Surface-diffusion reflow and the fourth-power time law

The claim and its conventions

Lecturer: A metal film deposited over parallel lines has a corrugated top surface. Hold it at a temperature T and let atoms move along that surface. The claim is that a shallow sinusoidal corrugation of period p loses amplitude according to

a(t) = a₀ exp(−t/τ),  1/τ = Bq⁴,  B = DₛγΩ²nₛ/(kT),  (1)

where q = 2π/p. The levelling time τ then grows as p⁴. Here γ is the surface free energy per unit area, Ω is the volume per atom in the solid and k is Boltzmann's constant.

Student: You haven't defined Dₛ and nₛ. If nₛ counts every surface site while Dₛ describes the atoms that happen to be moving, their product overcounts the transport.

Lecturer: They must refer to the same population. nₛ is the number of mobile atoms per unit area of a flat surface in equilibrium. Dₛ is the diffusion coefficient of one such atom, defined so that its mean square displacement along one direction is 2Dₛt. Then Dₛnₛ is an inverse time, γ/(kT) is an inverse area and Ω² is a length to the sixth power. B is therefore a length to the fourth power per unit time, as (1) requires.

Student: But diffusion removes a ripple in concentration in a time 1/(Dₛq²), which goes as p². You need two more powers of p.

Lecturer: We shall obtain them twice, once from a continuum flux and once from the statistics of single hops. Both routes use the following model. The coordinate x runs across the lines, and a prime means ∂/∂x. The height h(x, t) is measured from the mean level of the surface, and is averaged along the lines and over a distance long compared with a hop. It counts the volume of every atom, mobile or bound. We take a periodic patch of length L across the lines, a whole number of periods, and of width W along them, so its projected area is A = LW.

The film consists of one element and carries no stress. It covers the lines everywhere, so they enter through the initial shape alone. Both γ and Dₛ are independent of orientation. No atoms pass through the bulk or the vapour. At fixed volume, the part of the free energy that depends on shape is γ times the true area:

F = γW ∫ √(1 + h′²) dx.  (2)

Integrals over x run across the patch.

First route: chemical potential, flux and conservation

Student: Equation (2) belongs to the whole surface. An atom responds to its own neighbourhood, so you need a local quantity.

Lecturer: That quantity is the chemical potential. Change the height by a small periodic function η(x). To first order in η,

ΔF = γW ∫ h′η′/√(1 + h′²) dx.

Integrate by parts. The boundary terms cancel by periodicity, which leaves

ΔF = γW ∫ κη dx,  κ = −h″/(1 + h′²)^(3/2).  (3)

The curvature κ is positive on a crest and negative in a trough. Raising a strip of width dx by η adds Wη dx/Ω atoms and costs γWκη dx of surface free energy. The cost per atom is the ratio of the two, so

μ = μ₀ + γΩκ,  (4)

where μ₀ is the chemical potential under a flat surface. This is the Gibbs–Thomson relation.

Student: That is the chemical potential of the solid. The atoms that move are a different population.

Lecturer: Here the route needs a premise: mobile and bound atoms exchange quickly enough to be in local equilibrium, so both have the chemical potential (4). I also treat the mobile atoms as a dilute ideal gas on the surface. At a local density n their chemical potential is μ₀ + kT ln(n/nₛ). Equating the two expressions gives

n = nₛ exp(γΩκ/kT) ≈ nₛ(1 + γΩκ/kT),  (5)

where the last step requires γΩ|κ| ≪ kT. A crest carries more mobile atoms than a trough.

Let s be the arc length across the lines, so that ds = √(1 + h′²) dx. Let J be the number of atoms crossing unit length of a line parallel to the grooves in unit time, counted positive towards increasing x. Fick's law along the surface gives

J = −Dₛ ∂n/∂s = −(DₛnₛγΩ/kT) κ′/√(1 + h′²).  (6)

Student: That contains one factor of Ω, and you promised two.

Lecturer: The second converts atoms back into height. The strip between x and x + dx gains atoms at the rate W[J(x) − J(x + dx)], and each brings a volume Ω. Spread over the projected area W dx, this gives ∂h/∂t = −ΩJ′. Inserting (6),

∂h/∂t = B [κ′/√(1 + h′²)]′,  (7)

with B as in (1). The right side is the derivative of a periodic function, so its integral over the patch vanishes and the mean level stays fixed.

Now take |h′| ≪ 1. The square roots become 1, the curvature becomes −h″, and (7) reduces to

∂h/∂t = −B ∂⁴h/∂x⁴.  (8)

Put h = a(t) cos qx. Four derivatives return the cosine multiplied by q⁴, so da/dt = −Bq⁴a, whose solution is (1).

Student: You passed through three minus signs. With one of them wrong, the corrugation would grow.

Lecturer: Check the direction of the flux. For the cosine, κ = q²a cos qx, and (6) gives

J = (DₛnₛγΩ/kT) q³a sin qx.

This is positive between the crest at x = 0 and the trough at x = p/2. Atoms leave the crest and enter the trough, so the amplitude falls.

Student: And what became of my diffusion time?

Lecturer: It is one of two factors in τ. The surplus of material at a crest is a/Ω atoms per unit area. The surplus of mobile atoms there, which is what drives diffusion, is nₛγΩq²a/(kT) by (5). Diffusion carries off that mobile surplus at the rate Dₛq², and the solid keeps replenishing it. The levelling time is your diffusion time multiplied by the ratio of the two surpluses:

τ = [1/(Dₛq²)] × [kT/(γΩ²nₛq²)].  (9)

Each bracket is proportional to p². The first measures how far atoms must travel. The second measures how weakly a long wave of given height drives them.

Second route: the amplitude as a random walker

Student: I would like to see the result without a local chemical potential, a curvature or Fick's law. Start from atoms that hop.

Lecturer: Then treat the amplitude itself as a random variable. We need the free energy it stores, the size of its random steps, and the bias of those steps.

For the free energy, take small slopes from the outset and expand the root in (2) as 1 + h′²/2. Write h as a sum of cosines and sines with wave numbers qⱼ and amplitudes aⱼ. Different terms are orthogonal over the patch, and the square of a sine or cosine averages to 1/2. Hence

F = γA + ½ Σⱼ Kⱼaⱼ²,  Kⱼ = γAqⱼ²/2.  (10)

Each amplitude sits in its own parabolic well. The one we follow is the coefficient of cos qx. Call it a, with stiffness K = γAq²/2. It is extracted from the surface by

a = 2(W/A) ∫ h cos qx dx.

Adding one atom at x adds Ω to the volume W ∫ h dx at that place, and so changes a by 2(Ω/A) cos qx. Removing one does the opposite. An atom that switches between bound and mobile without moving changes nothing, since h counts both kinds.

Student: So every hop nudges a. By how much?

Lecturer: Let each mobile atom on a flat surface hop a distance ℓ to the right at the rate Γ, and to the left at the same rate, successive hops being independent. Hops along the lines leave h unchanged. The mean square displacement in x grows at the rate 2Γℓ², so Dₛ = Γℓ².

A hop to the right with midpoint x removes an atom at x − ℓ/2 and adds it at x + ℓ/2. It changes a by

δ = 2(Ω/A)[cos q(x + ℓ/2) − cos q(x − ℓ/2)]
  = −4(Ω/A) sin(qℓ/2) sin qx.  (11)

The opposite hop across the same midpoint changes a by −δ. Midpoints are spread uniformly over the patch, so the mean of δ² is 8(Ω/A)² sin²(qℓ/2). The patch holds nₛA mobile atoms, which together make 2ΓnₛA hops per unit time.

Define the diffusion coefficient Dₐ of the amplitude by setting 2Dₐ equal to the sum of δ² over all hops, each weighted by its rate. Multiplying the total rate by the mean of δ² and halving,

Dₐ = (8ΓnₛΩ²/A) sin²(qℓ/2).  (12)

For qℓ ≪ 1 this becomes Dₐ = 2DₛnₛΩ²q²/A.

Student: But a walk with equal steps both ways has no drift. You have shown that the amplitude wanders, and I asked why it decays.

Lecturer: On a corrugated surface the two rates differ. I require detailed balance: if a hop changes the free energy by ΔF, its rate divided by the rate of the hop that undoes it is exp(−ΔF/kT). Call the geometric mean of those two rates S. Then the rate of the hop is

w = S exp[−ΔF/(2kT)] ≈ S[1 − ΔF/(2kT)],  (13)

where the expansion requires |ΔF| ≪ kT.

Student: That factor 1/2 looks like a choice, and it will end up in B.

Lecturer: It follows from the definition of S. Two rates with product S² and ratio exp(−ΔF/kT) must be S exp[−ΔF/(2kT)] and S exp[+ΔF/(2kT)]. The premise lies elsewhere: I take S to keep its flat-surface value at every position and for every shallow shape. The sum of Sδ² over all hops is then the 2Dₐ already calculated.

Student: There is another gap. A single hop changes all the Fourier amplitudes, so ΔF depends on all of them. You cannot follow a by itself.

Lecturer: Keep them all, then. If the hop changes aⱼ by δⱼ, equation (10) gives

ΔF = Σⱼ (Kⱼaⱼδⱼ + ½Kⱼδⱼ²).

The mean amplitude ⟨a⟩, averaged over many histories of the film, changes at a rate equal to the mean of the sum of wδ over all hops. Insert (13), and pair each hop with the opposite hop across the same midpoint. The two have the same S and opposite signs of every δⱼ. The terms Sδ and Sδδⱼ² are odd under that reversal and cancel. What remains is

d⟨a⟩/dt = −[1/(2kT)] Σⱼ Kⱼ⟨aⱼ⟩ Cⱼ,

where Cⱼ is the sum of Sδδⱼ over all hops.

By (11), δ varies with the midpoint as sin qx. The same calculation makes δⱼ vary as sin qⱼx for a cosine amplitude and as cos qⱼx for a sine amplitude. Averaged over uniformly spread midpoints, the product δδⱼ vanishes by orthogonality unless aⱼ is a itself. In that case Cⱼ = 2Dₐ. The other amplitudes drop out, and

d⟨a⟩/dt = −(KDₐ/kT)⟨a⟩.  (14)

Student: Both K and Dₐ depend on the area of a patch that you chose arbitrarily.

Lecturer: K is proportional to A and Dₐ to 1/A, so the area cancels. Insert K = γAq²/2 and (12), and use Γ = Dₛ/ℓ²:

KDₐ/kT = (4γDₛnₛΩ²q²/(kTℓ²)) sin²(qℓ/2)
       = Bq⁴ [sin(qℓ/2)/(qℓ/2)]².  (15)

For qℓ ≪ 1 the bracket tends to 1, and ⟨a⟩ decays as exp(−Bq⁴t), with the same B as before. In this route one factor q² comes from the stiffness, because a short wave of given height adds more area. The other comes from Dₐ, because a hop of given length samples a larger change in the cosine when the wave is short.

What each route assumes

Student: Are the routes independent? Both started from the same free energy.

Lecturer: They share the model: the free energy (2), a uniform temperature, conservation of atoms, transport along the surface, and the meanings of Dₛ and nₛ. Both also need rapid exchange between mobile and bound atoms, so that the shape suffices to specify the state. Beyond that, neither uses an equation derived in the other. Their agreement checks the power of q and the numerical factor. It does not test the premises they share.

The first route adds a smooth surface with a local chemical potential, an ideal dilute population of mobile atoms, Fick's law, and γΩ|κ| ≪ kT. It needs no description of a hop, and it leaves out fluctuations. It uses small slopes in its last step, from (7) to (8).

Student: Then it should tell me what that last step costs.

Lecturer: Evaluate (7) at an instant when the surface is a pure cosine. Write θ = qx, let ε = qa be the greatest slope, and put u = 1 + ε² sin²θ. Then κ = qε cos θ/u^(3/2), and

κ′/√u = −q²ε sin θ (1/u² + 3ε² cos²θ/u³).

Through third order in ε this is q²[−ε sin θ + ε³(5 sin³θ − 3 sin θ)]. Use sin³θ = (3 sin θ − sin 3θ)/4 and differentiate once more:

∂h/∂t = −Bq⁴a [(1 − 3ε²/4) cos θ + (15/4)ε² cos 3θ].  (16)

At that instant the fundamental decays more slowly than (1) predicts, by the fraction 3ε²/4, and a third harmonic is being generated.

Student: So for steep profiles the fourth power is lost as well?

Lecturer: The fourth power survives in (7) for profiles of the same shape. Enlarge both heights and widths by a factor λ. Slopes are unchanged, κ is divided by λ, and each of the two further derivatives divides by λ again. The right side of (7) is thus divided by λ³, while the height to be removed is multiplied by λ. If h(x, t) solves (7), so does λh(x/λ, t/λ⁴). Geometrically similar profiles therefore reach the same stage of levelling in times proportional to p⁴, provided that h stays smooth and single-valued and γΩ|κ| ≪ kT holds for each.

Student: And the premises of the second route?

Lecturer: It assumes small slopes from the start, in (10). It also assumes independent hops, detailed balance, a uniform S, |ΔF| ≪ kT for each hop, and qℓ ≪ 1. For a single cosine, (11) bounds the part of ΔF that is linear in a by γΩq³aℓ. The quadratic part falls as 1/W, and we take the patch wide enough for it to be small compared with kT.

In return, this route gives the correction for a finite hop. Expanding (15),

KDₐ/kT = Bq⁴(1 − q²ℓ²/12 + …).  (17)

It also shows that (1) describes a mean. In equilibrium the amplitude has the Boltzmann weight exp[−Ka²/(2kT)], so its mean is zero but its mean square is

⟨a²⟩ = kT/K = 2kT/(γAq²).  (18)

A single patch follows the smooth exponential while its amplitude is large compared with the square root of (18).

A model film

Student: Then put in numbers, and check those inequalities. Take aluminium over lines of period 1000 nm at 500 °C, with an initial amplitude of 20 nm.

Lecturer: I shall use a model metal with assumed round parameters, so the times are the model's and are not measured properties of aluminium. Assume γ = 1 J/m², Ω = 0.02 nm³, nₛ = 10¹⁷ m⁻², Dₛ = 10⁻⁹ m²/s and ℓ = 0.3 nm. At T = 773.15 K, equation (1) gives

B = 3.75 × 10⁻³⁰ m⁴/s,  τ = 171 s.

In the form (9), the diffusion time is 2.53 × 10⁻⁵ s and the ratio of the surpluses is 6.76 × 10⁶. The amplitude falls to one tenth in τ ln 10 = 394 s. Halving the period divides τ by 16, giving 10.7 s. Doubling the period multiplies it by 16, giving 2740 s.

How far does levelling lag behind diffusion as the period changes? The plot shows τ and the diffusion time 1/(Dₛq²) against p on logarithmic axes, for a shallow corrugation at T = 773.15 K with the model's γ, Ω, nₛ and Dₛ held fixed, and marks our period of 1000 nm. The lines have slopes 4 and 2, so the gap between them, which is the ratio of the surpluses in (9), widens by two decades for each decade in p.

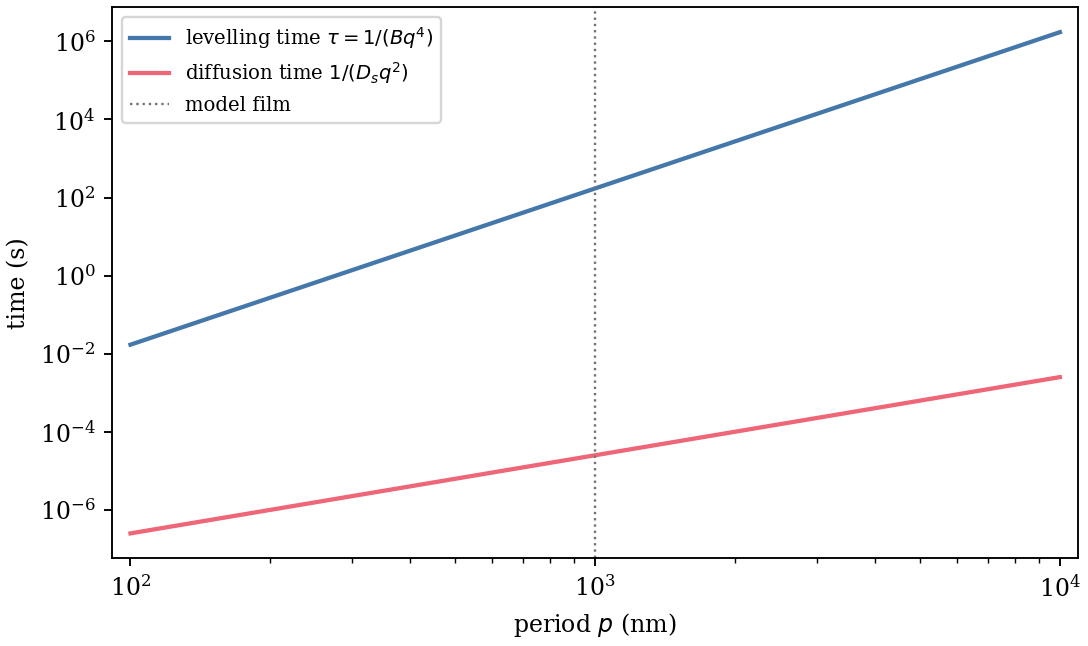

For the first route, the greatest initial slope is ε = 0.126. By (16) the initial decay of the fundamental is slower by 1.2 percent, and the third-harmonic term is 5.9 percent of the leading one. The greatest value of γΩκ/(kT) is 0.0015.

For the second route, the linear part of ΔF/(kT) is at most 2.8 × 10⁻⁶, and the finite-hop correction q²ℓ²/12 is 3.0 × 10⁻⁷. On a square patch ten periods on a side, (18) gives a root-mean-square amplitude of 0.0023 nm, less than a thousandth of the initial amplitude.

Student: One objection remains. A film over lines need not start as a cosine.

Lecturer: Equation (8) is linear, and in (14) the amplitudes decouple, so both routes let us treat any shallow periodic profile one harmonic at a time. Harmonic m has wave number mq and decays as exp(−m⁴t/τ). After a time τ/10 the fundamental retains the fraction 0.905 of its amplitude, while the third harmonic retains 3.0 × 10⁻⁴. A shallow profile that contains the fundamental therefore rounds towards a sinusoid of period p, and that sinusoid levels with the time constant

τ = kT p⁴/[(2π)⁴ DₛγΩ²nₛ].